# Exponential blur kernel for acid loss, and a wrong way to add the base

Acid that diffuses with coefficient $D$ and is lost at a first-order rate $k_L$ leaves, after a long bake, a deprotection dose blurred by the line kernel $e^{-|x|/L}/(2L)$, with $L=\sqrt{D/k_L}$. **The attempt on this page that folds a base quencher into the loss rate is wrong.** It treats neutralisation as first order although the acid uses up the base.

## Model and conventions

We take a line pattern in an unbounded film, with number densities that depend on the lateral position $x$ and the bake time $t$. The premises are:

- Exposure leaves a bounded acid density $a_0(x)\ge 0$ with maximum $a_{\max}$.
- Residual solvent or additives trap acid irreversibly. The traps are in such excess that the rate $k_L>0$ stays constant.
- The base is immobile and starts at a uniform density $B_0$. One base molecule neutralises one acid molecule irreversibly, with rate constant $k_Q$.
- Deprotection consumes no acid and leaves $D$, $k_L$ and $k_Q$ unchanged.

The acid density $a$ and base density $b$ then obey

$$\frac{\partial a}{\partial t}=D\frac{\partial^2a}{\partial x^2}-k_La-k_Qab,\qquad \frac{\partial b}{\partial t}=-k_Qab. \tag{1}$$

The deprotection dose is $\Psi(x,t)=\int_0^t a\,dt'$. If protecting groups are removed at the rate $k_{\rm amp}a$, the fraction left is $e^{-k_{\rm amp}\Psi}$. A long bake means the limit $\psi(x)=\Psi(x,\infty)$. Diffusion cannot raise the maximum of $a$, and the base removes acid, so $a\le a_{\max}e^{-k_Lt}$. The acid therefore vanishes at long times, and the dose still to come at time $t$ is at most $a_{\max}e^{-k_Lt}/k_L$.

Our example is a model resist exposed at 248 nm, with the acid image $a_0=\bar a+a_1\cos qx$ and $q=2\pi/p$. It dissolves where $\psi$ exceeds a threshold $\psi_c$. All values in the table are assumed, so the numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Diffusion coefficient $D$ | 80 nm²/s |
| Trapping rate $k_L$ | 0.05 s⁻¹ |
| Neutralisation constant $k_Q$ | 50 nm³/s |
| Base loading $B_0$ | 0.01 nm⁻³ |
| Mean acid density $\bar a$ | 0.04 nm⁻³ |
| Acid amplitude $a_1$ | 0.035 nm⁻³ |
| Pitch $p$ | 300 nm |
| Threshold $\psi_c$ | 0.5 s/nm³ |

## The kernel without base

Set $b=0$ and integrate the acid equation over the whole bake. The left side gives $-a_0$, so

$$k_L\psi-D\psi''=a_0. \tag{2}$$

For a unit source $a_0=\delta(x)$, the bounded solution has the form $Ae^{-|x|/L}$ with $L=\sqrt{D/k_L}$. Integrating (2) across the origin gives $2DA/L=1$, hence $A=1/(2Lk_L)$. By superposition, with $*$ denoting convolution,

$$\psi=\frac{1}{k_L}\,K_L*a_0,\qquad K_L(x)=\frac{e^{-|x|/L}}{2L}. \tag{3}$$

The kernel is positive and has unit area. It multiplies a cosine of wavenumber $q$ by the modulation transfer

$$M(q)=\int_{-\infty}^{\infty}K_L(x)\cos qx\,dx=\frac{1}{1+q^2L^2}. \tag{4}$$

## The wrong attempt

**This section is wrong for the model above.** It argues that the base is one more trap, and writes

$$k_Qab\;\to\;k_QB_0\,a. \tag{W1}$$

The two losses then combine into one rate, with a shorter blur length:

$$k_w=k_L+k_QB_0,\qquad L_w=\sqrt{D/k_w}. \tag{W2}$$

Equations (3) and (4), with these replacements, give

$$\psi_w=\frac{\bar a+M_wa_1\cos qx}{k_w},\qquad M_w=\frac{1}{1+q^2L_w^2}. \tag{W3}$$

The blur length comes out as 12.1 nm and the modulation transfer as 0.940. The peak dose, 0.133 s/nm³, is below the threshold. The wrong conclusion is that the image is sharp but no space opens.

## The symptom: more base is consumed than was loaded

Each neutralisation removes one base molecule. According to (W1), the base consumed per unit volume during the bake is

$$\int_0^\infty k_QB_0\,a\,dt=B_0\,k_Q\psi_w.$$

This cannot exceed $B_0$, so a consistent answer needs $k_Q\psi_w\le1$ at every point. At the centre of a bright line, (W3) gives $k_Q\psi_w=$ 6.63, which leaves a negative base density. The average over a period is 3.64, also above one, so borrowing base from the dark lines could not repair the balance.

## The faulty line

The fault is (W1), which holds $b$ at $B_0$ while the second equation in (1) makes it fall. Lines (W2) and (W3) follow correctly from it. A constant rate was a premise for the traps, which are in excess. The base is not in excess: the mean acid density is 4.0 times the base loading.

## The mended derivation

Keep both equations in (1). Since $a=\partial\Psi/\partial t$ and the base does not move, the base equation integrates at each point to

$$b(x,t)=B_0\,e^{-k_Q\Psi(x,t)}.$$

The acid neutralised during the whole bake equals the base lost:

$$\int_0^\infty k_Qab\,dt=B_0\left(1-e^{-k_Q\psi}\right).$$

Integrating the acid equation over time now gives

$$k_L\psi-D\psi''=a_0-B_0\left(1-e^{-k_Q\psi}\right). \tag{5}$$

The operator on the left is that of (2), so (3) inverts it:

$$\psi=\frac{1}{k_L}\,K_L*\left[a_0-B_0+B_0e^{-k_Q\psi}\right]. \tag{6}$$

The kernel keeps the length $L$ set by the traps. Equation (6) is implicit and nonlinear in $\psi$. It becomes linear in two limits.

### Base barely consumed

Put $u=k_Q\psi$ and add $B_0u$ to both sides of (5):

$$k_w\psi-D\psi''=a_0+B_0\left(u-1+e^{-u}\right).$$

The wrong attempt drops the last term. The bracket equals $\int_0^u(u-v)e^{-v}\,dv$, so it lies between $0$ and $u^2/2$. The dropped term is thus at most a fraction $u/2$ of the first-order sink $B_0u$, and (W1) is justified when $k_Q\psi\ll1$ everywhere. Because both the dropped source and the kernel are non-negative, $\psi\ge\psi_w$: the slip underestimates the dose.

### Base used up

Leave out the exponential in (6) and define

$$\psi_0=\frac{1}{k_L}\,K_L*(a_0-B_0).$$

The omitted term is positive, so $\psi\ge\psi_0\ge\psi_{0,\min}$, where $\psi_{0,\min}$ is the minimum of $\psi_0$. Inserting this in the exponential and using the unit area of $K_L$ gives

$$0\le\psi-\psi_0\le\frac{B_0}{k_L}\,e^{-k_Q\psi_{0,\min}}. \tag{7}$$

For the cosine image,

$$\psi_0=\frac{\bar a-B_0+Ma_1\cos qx}{k_L},\qquad \psi_{0,\min}=\frac{\bar a-B_0-Ma_1}{k_L}. \tag{8}$$

An exhausted base subtracts a fixed amount of acid and leaves the blur length unchanged. Equation (8) applies when $\psi_{0,\min}$ is positive and the bound (7) is small compared with it. If the blurred image $K_L*a_0$ falls below $B_0$ somewhere, $\psi_0$ is negative there and you must solve (5) instead.

In our model $k_Q\psi_{0,\min}=$ 9.43, and (7) limits the relative error of (8) to 8.5 × 10⁻⁵ at every point. The base is used up even at the centre of a dark line, where $a_0$ starts below $B_0$, because acid diffuses in from the bright lines.

## Size of the error

Define the dose contrast as $C=(\psi_{\max}-\psi_{\min})/(\psi_{\max}+\psi_{\min})$. The wrong attempt gives $C_w=M_wa_1/\bar a$, whereas (8) gives $C=Ma_1/(\bar a-B_0)$. Setting $\psi_0=\psi_c$ gives the width of the developed space,

$$w=\frac{p}{\pi}\arccos\frac{k_L\psi_c-(\bar a-B_0)}{Ma_1}.$$

| Quantity | Wrong, from (W3) | Mended, from (8) |
|---|---|---|
| Rate in the kernel (s⁻¹) | 0.55 | 0.05 |
| Blur length (nm) | 12.1 | 40 |
| Modulation transfer of the kernel | 0.940 | 0.588 |
| Mean dose (s/nm³) | 0.0727 | 0.600 |
| Peak dose (s/nm³) | 0.133 | 1.01 |
| Minimum dose (s/nm³) | 0.0129 | 0.189 |
| Dose contrast | 0.823 | 0.686 |
| Space width (nm) | no opening | 173 |

The slip makes the blur length too short by a factor of 3.32 and the mean dose too small by a factor of 8.25. It overstates the contrast by 20%. Multiplying the dose by a constant leaves $C$ unchanged, so refitting $k_{\rm amp}$ cannot remove this part of the error. At the assumed threshold, the wrong attempt predicts a closed film where the model opens spaces 173 nm wide.

The mended dose $\psi_0$ from (8) lies above the wrong dose $\psi_w$ from (W3) at every point, as the plot shows for the assumed parameters over one pitch of 300 nm centred on a bright line. The mended curve peaks at 1.01 s/nm³ and crosses the threshold $\psi_c=$ 0.5 s/nm³ at $x=\pm w/2$, the edges of the developed space. The wrong curve reaches only 0.133 s/nm³ and stays below the threshold everywhere.

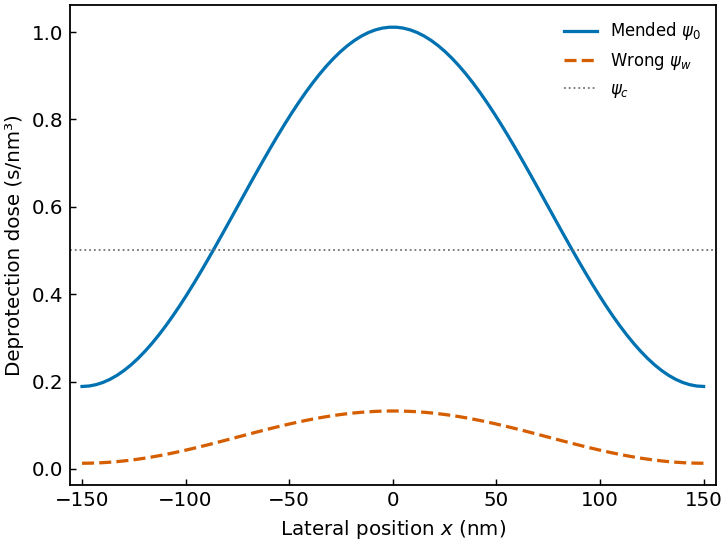

